Dear colleague,

The closed formula for a quasi-Fermi level in a quantum well assumes that every carrier sits in the lowest subband. If that assumption is dropped, the level at a given density moves down. Below I show where the assumption enters, derive the first correction, and evaluate it for electrons and holes in a model laser well of the InGaAs/InP kind.

PREMISES AND CONVENTIONS

The carriers do not interact. Electrons and holes each have their own quasi-Fermi energy μ and share one temperature T. The in-plane dispersion is parabolic. All subbands of one carrier type have the same mass m and the same degeneracy g, which includes spin, and their edges E₁ < E₂ do not move with density. Hole energies are counted downward from the valence band edge, and the hole μ is counted the same way, so one set of formulas serves both carriers. The sheet density is n, and k is Boltzmann's constant.

WHERE THE ASSUMPTION ENTERS

With wavevector K in the plane, a subband has g K dK/(2π) states per area between K and K + dK. Since E = Eⱼ + ħ²K²/(2m), we have K dK = m dE/ħ², so the density of states above each edge is the constant D = gm/(2πħ²). Integrating it with the Fermi function gives

n = D kT Σⱼ ln(1 + exp[(μ − Eⱼ)/kT]).

Up to here any number of subbands is allowed. The assumption enters when you solve for μ: you keep the term j = 1 alone. Define the Fermi temperature by kT_F = n/D = 2πħ²n/(gm), and let t = T_F/T. The single term then inverts to

μ₀ = E₁ + kT ln(eᵗ − 1).

At T = 0 the second subband starts to fill when kT_F reaches Δ = E₂ − E₁, that is, at n = gmΔ/(2πħ²). At T > 0 its logarithm is positive at every density, so it holds some carriers even below that threshold.

THE FIRST CORRECTION

Keep two subbands and write z = exp[(μ − E₁)/kT] and q = exp(−Δ/kT). The density equation becomes

(1 + z)(1 + qz) = eᵗ.

Multiply out and subtract 1:

z [1 + q(1 + z)] = eᵗ − 1.

Call the bracket w. Then z = (eᵗ − 1)/w, and putting this back into w = 1 + q(1 + z) gives a quadratic equation, w² − (1 + q)w − q(eᵗ − 1) = 0. Its positive root is

w = ½ [1 + q + √((1 − q)² + 4q eᵗ)].

The two-subband result is therefore

μ = μ₀ − kT ln w.

To first order in q at fixed t, w = 1 + q eᵗ, so the first correction is

δμ = −kT exp[(kT_F − Δ)/kT].

You can read this as a transfer of carriers. At the level μ₀ the second subband would hold D kT q(eᵗ − 1) carriers to first order, and the first subband must give up that many. Its level responds with dμ₀/dn = 1/[D(1 − e⁻ᵗ)]. The product of the two is kT q eᵗ, with a minus sign because the first subband loses carriers.

The first correction also bounds the full two-subband shift. Because w > 1, z is smaller than eᵗ − 1, so ln w < q(1 + z) < q eᵗ. The first-order formula thus overstates the size of the shift.

As T → 0 with kT_F < Δ, the correction vanishes. With kT_F > Δ its exponent is positive and the expansion cannot be used, but the full root still can: it gives μ → E₁ + (kT_F + Δ)/2, a shift of −(kT_F − Δ)/2. This is what two equal, constant densities of states require at T = 0.

SIZE IN THE LASER WELL

Take an undoped, neutral well at 300 K with n = 1.5 × 10¹² cm⁻² electrons and as many holes. The model has two subbands for each carrier and g = 2. Its other parameters are assumed, so the results belong to the model:

Electrons: assumed mass 0.045 free-electron masses, assumed spacing Δ = 130 meV.
Holes: assumed in-plane mass 0.2 free-electron masses, assumed spacing Δ = 40 meV.

The thermal energy kT is 25.9 meV. The formulas then give:

Electrons: kT_F = 79.8 meV. The first correction lowers μ by 3.71 meV; the full two-subband root lowers it by 3.11 meV. The second subband holds 3.7 % of the electrons.

Holes: kT_F = 18.0 meV. The first correction lowers μ by 11.0 meV; the full root lowers it by 8.11 meV. The second subband holds 21 % of the holes.

The holes have the smaller Fermi temperature and yet the larger correction. What counts is the distance Δ − kT_F, which is 50.2 meV for the electrons and 22.0 meV for the holes.

Expanding kT ln w to first order in q gives the first correction; the figure shows both as functions of density, at 300 K and with the masses and spacings of the model well held fixed. For each carrier the first correction lies above the full root, and the two separate further as the density rises. The electron curves start near zero but climb more steeply, and towards the right they overtake the hole curves.

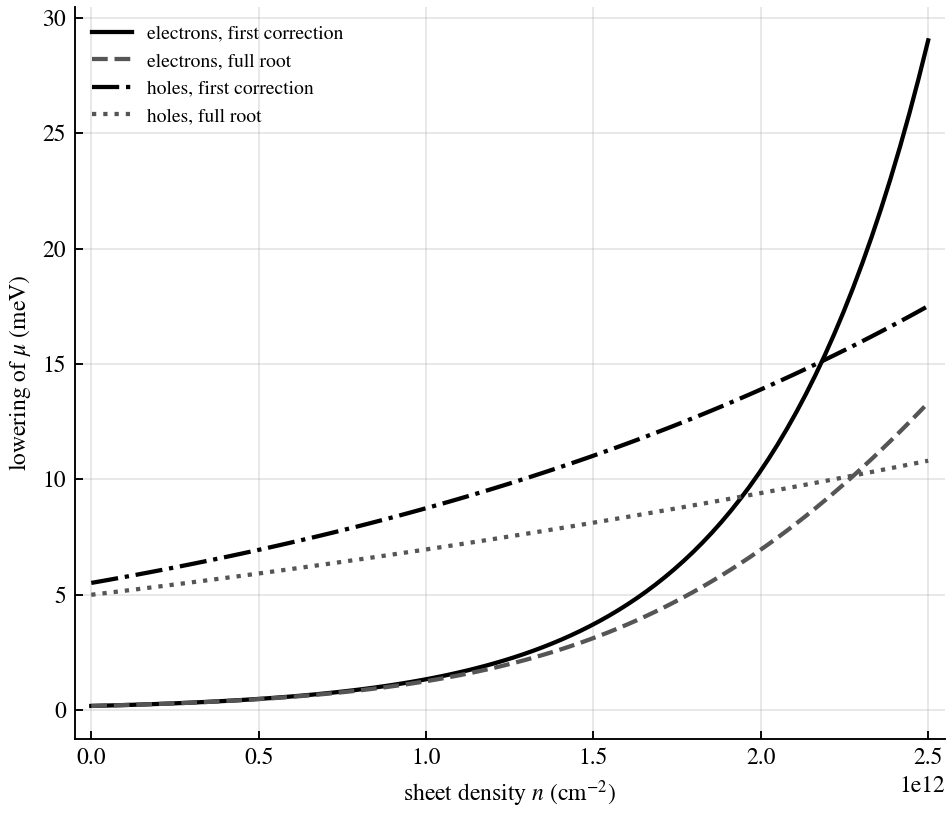

WHAT IT DOES TO THE GAIN CONDITION

At the edge of the lowest electron-hole transition, stimulated emission exceeds absorption when the occupations satisfy fₑ + fₕ > 1. With f = z/(1 + z) for each carrier, this is the same as zₑzₕ > 1. In terms of energies, the separation of the quasi-Fermi levels must exceed the transition energy between the two lowest subband edges. The excess is kT ln(zₑzₕ).

At the density above, the one-subband formula gives an excess of 78.7 meV. With both second subbands included it is 67.4 meV. The model well still has gain at this edge, but with a smaller margin.

The transparency density follows from zₑzₕ = 1. Set zₑ = z and zₕ = 1/z, and require equal densities. With one subband each,

mₑ ln(1 + z) = mₕ ln(1 + 1/z),

and with two,

mₑ [ln(1 + z) + ln(1 + qₑz)] = mₕ [ln(1 + 1/z) + ln(1 + qₕ/z)].

In both equations the left side rises with z and the right side falls, so each has one root. The first gives a transparency density of 6.53 × 10¹¹ cm⁻², the second 7.15 × 10¹¹ cm⁻². Leaving out the second subbands therefore puts transparency too low in this model; including them raises it by 9.4 %.

To apply this to a well of your own, compute kT exp[(kT_F − Δ)/kT] separately for electrons and holes. Under the premises above, with two subbands per carrier, each value is an upper bound on the error of the one-subband quasi-Fermi level. If the bound is too large for your purpose, subtract kT ln w instead; it needs no input beyond T, n, m, g and Δ.